Dear colleague,

The coupling to assign to two equivalent overlapping orbitals, once they are made orthonormal with the least change, is $\beta'=(\beta-\alpha S)/(1-S^2)$. Here $\alpha$ is their diagonal Hamiltonian element, $\beta$ the off-diagonal one and $S$ their overlap. I derive this below and follow it through its limits for H₂ and for a chain.

## The closest orthonormal set

Let $\chi$ be a row of $n$ normalised, linearly independent orbitals. Their overlap matrix $\mathbf S$ has positive eigenvalues $\sigma_k$, and I take all its roots positive definite. Every orthonormal basis of their span has the form $\phi=\chi\mathbf S^{-1/2}\mathbf U$ with $\mathbf U$ unitary. Since $\langle\chi_i|\phi_i\rangle=(\mathbf S^{1/2}\mathbf U)_{ii}$, the summed squared distance is

$$D(\mathbf U)=\sum_i\|\phi_i-\chi_i\|^2=2n-2\,\mathrm{Re}\,\mathrm{tr}(\mathbf S^{1/2}\mathbf U).$$

In terms of the Frobenius norm,

$$D(\mathbf U)-D(\mathbf 1)=\|\mathbf S^{1/4}(\mathbf U-\mathbf 1)\|_F^2 .$$

As $\mathbf S^{1/4}$ is invertible, this is positive unless $\mathbf U=\mathbf 1$. The unique closest set is therefore Löwdin's:

$$\chi'=\chi\mathbf S^{-1/2},\qquad D_{\min}=\sum_k(\sqrt{\sigma_k}-1)^2,\qquad \mathbf H'=\mathbf S^{-1/2}\mathbf H\mathbf S^{-1/2}.$$

Suppose a symmetry operation sends $\chi$ to $\chi\mathbf P$, with $\mathbf P$ unitary. It preserves overlaps, so $\mathbf P$ commutes with $\mathbf S$ and hence with $\mathbf S^{-1/2}$. Then $\chi'$ goes to $\chi'\mathbf P$: equivalent orbitals stay equivalent.

## Two equivalent orbitals

Take real orbitals $\chi_a,\chi_b$ with $0<S<1$. Their sum and difference diagonalise both matrices, with overlap eigenvalues $1\pm S$ and energies $E_\pm=(\alpha\pm\beta)/(1\pm S)$. Transforming back gives $\chi_a'=p\chi_a+q\chi_b$ and its mirror image, where

$$p,q=\tfrac12\left[(1+S)^{-1/2}\pm(1-S)^{-1/2}\right].$$

The new matrix elements are the half sum and half difference of $E_+$ and $E_-$:

$$\alpha'=\frac{\alpha-\beta S}{1-S^2}=\alpha-S\beta',\qquad \beta'=\frac{\gamma}{1-S^2},\qquad \gamma\equiv\beta-\alpha S .$$

If you shift the energy zero by adding a constant $C$ to the Hamiltonian, $\alpha$ gains $C$ and $\beta$ gains $CS$, while $\gamma$ is unchanged. A level splitting $E_--E_+=-2\beta'$ thus determines $\beta'$ and leaves $\beta$ dependent on your choice of zero. The ratios $\beta'/\gamma$ and $(\alpha'-\alpha)/\gamma$ are functions of the single number $S$.

The minimum distance is $D_{\min}=4-2\sqrt{1+S}-2\sqrt{1-S}$. For comparison, Gram–Schmidt orthogonalisation keeps $\chi_a$ and replaces $\chi_b$ by $(\chi_b-S\chi_a)/\sqrt{1-S^2}$, so that $D_{\rm GS}=2-2\sqrt{1-S^2}$.

**Small overlap.** The binomial series gives

$$p=1+\tfrac38S^2+\dots,\qquad q=-\tfrac12S-\tfrac5{16}S^3+\dots,$$

$$\beta'=\gamma(1+S^2+\dots),\qquad \alpha'=\alpha-\gamma S(1+S^2+\dots),$$

$$D_{\min}=\tfrac12S^2+\tfrac5{32}S^4+\dots,\qquad D_{\rm GS}=S^2+\tfrac14S^4+\dots$$

Sharing the change between the two orbitals halves the squared distance at leading order.

**Overlap near one.** With $\epsilon=1-S$,

$$p,q=\pm\frac1{2\sqrt\epsilon}+\frac1{2\sqrt2}+O(\epsilon),\qquad D_{\min}=4-2\sqrt2-2\sqrt\epsilon+O(\epsilon).$$

The coefficients diverge, while the distance stays finite.

## Scales and integrals of H₂

My model has two fixed protons a distance $R$ apart, each carrying a free-atom 1s orbital. For the Hamiltonian I take the one-electron part: kinetic energy plus attraction to both protons. All energies below belong to this operator, which contains neither electron–electron nor proton–proton repulsion.

The quantities $\hbar$, $m_e$, $e^2/4\pi\varepsilon_0$ and $R$ involve three dimensions and so form one dimensionless group, $\rho=R/a_0$, with $a_0$ the Bohr radius. The overlap is a function of $\rho$, and each energy is the hartree $E_h$ times such a function. In these atomic units, with $r_a,r_b$ the electron's distances from the protons,

$$\hat h=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b},\qquad \chi_{a,b}=\frac{e^{-r_{a,b}}}{\sqrt\pi}.$$

Integration in the coordinates $(r_a\pm r_b)/\rho$ yields

$$S=\left(1+\rho+\tfrac13\rho^2\right)e^{-\rho},$$

$$J\equiv\langle\chi_a|r_b^{-1}|\chi_a\rangle=\frac{1-(1+\rho)e^{-2\rho}}{\rho},\qquad K\equiv\langle\chi_a|r_a^{-1}|\chi_b\rangle=(1+\rho)e^{-\rho}.$$

Each orbital is an eigenfunction of its own atom's Hamiltonian with energy $-1/2$, so

$$\alpha=-\tfrac12-J,\qquad \beta=-\tfrac12S-K,\qquad \gamma=JS-K .$$

**Short distance.** Up to terms of order $\rho^4$,

$$S=1-\tfrac16\rho^2,\qquad J=1-\tfrac23\rho^2+\tfrac23\rho^3,\qquad K=1-\tfrac12\rho^2+\tfrac13\rho^3 .$$

To the same order $\gamma=-\rho^2(1-\rho)/3$ and $1-S^2=\rho^2/3$. The two zeros cancel in the quotient:

$$\beta'=-1+\rho+O(\rho^2),\qquad \alpha'=-\tfrac12-\rho+O(\rho^2).$$

The splitting tends to $2E_h$, although $p$ and $-q$ grow as $\sqrt{3/2}/\rho$.

**Long distance.** Separating the term $1/\rho$ in $J$ gives

$$\gamma=-\left(\frac{2\rho}3-\frac1\rho\right)e^{-\rho}-\frac{1+\rho}{\rho}Se^{-2\rho},$$

and division by $1-S^2$ then gives

$$\beta'=-\frac{2\rho}{3}e^{-\rho}\left(1-\frac3{2\rho^2}\right)+O(\rho^5e^{-3\rho}).$$

The diagonal shift is $\alpha'-\alpha\simeq\tfrac29\rho^3e^{-2\rho}$. The original coupling behaves as $\beta\simeq-\rho^2e^{-\rho}/6$, so $\beta'/\beta\simeq4/\rho$. Small overlap therefore does not let you replace $\beta'$ by $\beta$: the term $\alpha S$ cancels the leading power of $\beta$.

## Crossovers and numbers

Because $dS/d\rho=-\rho(1+\rho)e^{-\rho}/3$ is negative, each overlap corresponds to one distance. The identity $\beta'=\gamma+S^2\beta'$ shows that the approximation $\beta'\approx\gamma$ has relative error $S^2$. I place the crossover at $S^2=1/2$, where the correction equals $\gamma$ itself. This occurs at $\rho$ = 1.56, or 0.828 Å. The error falls below one tenth beyond $\rho$ = 3.17.

I assume a bond length of 1.4 $a_0$, or 0.741 Å. The table gives the model's values there and at three other distances, with energies in $E_h$.

| $\rho$ | $S$ | $\alpha$ | $\beta$ | $\alpha'$ | $\beta'$ |
|---|---|---|---|---|---|
| 0.1 | 0.998 | −1.49 | −1.49 | −0.589 | −0.907 |
| 1.4 | 0.753 | −1.11 | −0.968 | −0.880 | −0.306 |
| 3 | 0.349 | −0.830 | −0.373 | −0.797 | −0.0958 |
| 6 | 0.0471 | −0.667 | −0.0409 | −0.666 | −0.00952 |

The short-distance form of $\beta'$ gives −0.900 for the first row, and the long-distance form gives −0.00950 for the last. Both are within one percent of the full expression.

The assumed bond lies on the large-overlap side of the crossover, and there you need the full expression. The short-distance form has the wrong sign, and the long-distance form supplies less than a fifth of the magnitude. The full result is $\beta'$ = −8.33 eV, compared with $\gamma$ = −3.61 eV and $\beta$ = −26.3 eV. The coefficients are $p$ = 1.38 and $q$ = −0.628, and $D_{\min}$ = 0.358, against $D_{\rm GS}$ = 0.684.

The coupling $\beta'$ merges with $\gamma$ at long distance but parts from it at short distance, where $\gamma$ falls towards zero and $|\beta'|$ rises towards $E_h$. The figure shows the magnitudes of $\beta'$, $\gamma$ and $\beta$, all three negative, against $\rho$ on a logarithmic energy scale, with the assumed bond marked just short of the crossover at $\rho$ = 1.56, where $\beta'=2\gamma$. The original $\beta$ stays well above both in magnitude over the whole range, even where the overlap is small.

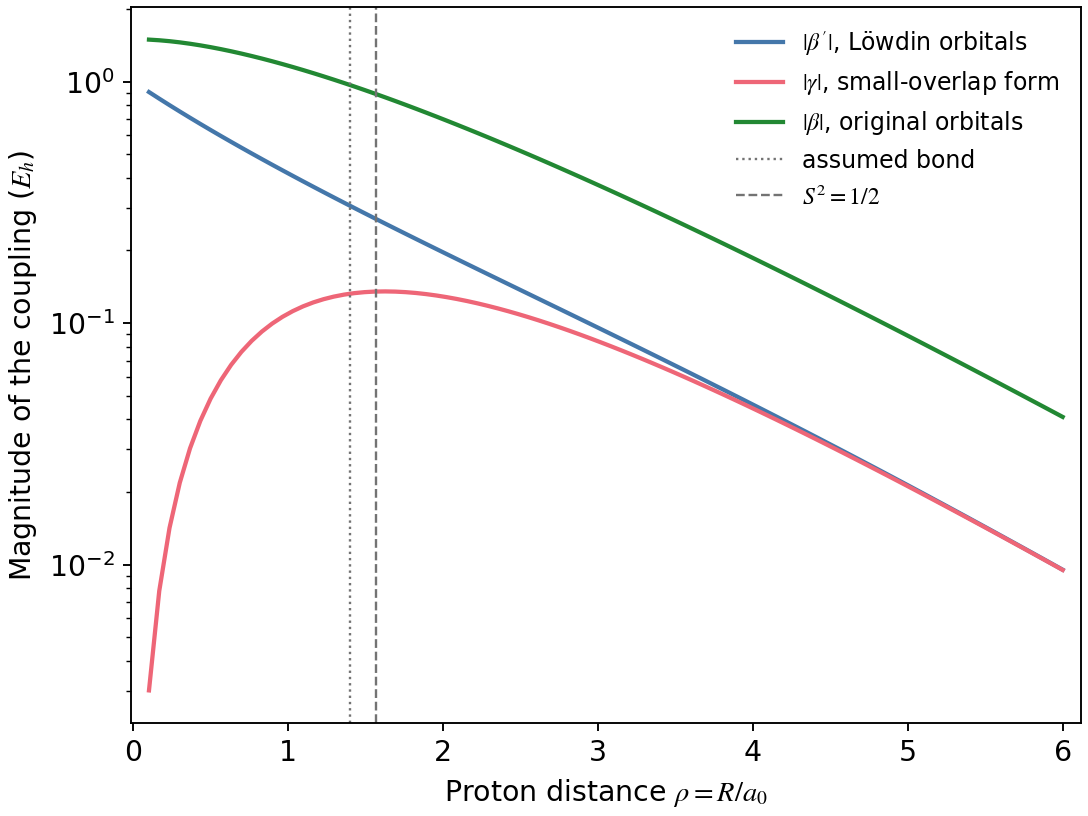

## An infinite chain

Now assume identical sites with diagonal element $\alpha$, nearest-neighbour elements $S$ and $\beta$, and zero for all more distant elements. At wave number $k$, in inverse lattice spacings, the overlap eigenvalue is $1+2S\cos k$. A positive lower bound on it requires $S<1/2$. Both matrices are diagonal in $k$, so

$$H'(k)=\alpha+\frac{2\gamma\cos k}{1+2S\cos k}=\alpha+\frac\gamma S\left(1-\frac1{1+2S\cos k}\right).$$

Summing two geometric series verifies that

$$\frac1{1+2S\cos k}=\frac1{\sqrt{1-4S^2}}\sum_{m=-\infty}^{\infty}(-\lambda)^{|m|}e^{imk},\qquad \lambda=\frac{1-\sqrt{1-4S^2}}{2S}.$$

The coupling between Löwdin orbitals $m\ge1$ sites apart is therefore

$$t_m=-\frac\gamma S\,\frac{(-\lambda)^m}{\sqrt{1-4S^2}}.$$

It alternates in sign and decays over $\ell=-1/\ln\lambda$ sites, where $\cosh(1/\ell)=1/(2S)$.

**Small overlap.** Here $\lambda=S+S^3+\dots$, and

$$t_1=\gamma(1+3S^2+\dots),\qquad t_2=-\gamma S(1+4S^2+\dots).$$

Orthogonalisation has created a second-neighbour coupling. It is of first order in $S$ relative to $t_1$, and of order $S^2$ if $\gamma$ is taken proportional to $S$.

**Overlap near one half.** With $\delta=1-2S$, expansion of the hyperbolic cosine gives

$$1/\ell=\sqrt{2\delta}\left(1+\tfrac5{12}\delta+\dots\right),$$

so the range diverges. The crossover between short and long range, $\ell=1$, lies at $S=1/(2\cosh1)$ = 0.324.

For numbers I assume that the chain takes $S$ and $\gamma$ from the H₂ formulas. The range then reaches one site at $\rho$ = 3.13 and diverges at $\rho$ = 2.33. At an assumed spacing of 3 $a_0$, this model has $t_1$ = −3.72 eV, $t_2$ = 1.51 eV and $\ell$ = 1.11. At the assumed H₂ bond length $S$ exceeds $1/2$, and $1+2S\cos k$ turns negative near $k=\pi$. An overlap matrix cannot have negative eigenvalues, so for a chain at that spacing you must keep overlaps beyond nearest neighbours before you orthogonalise.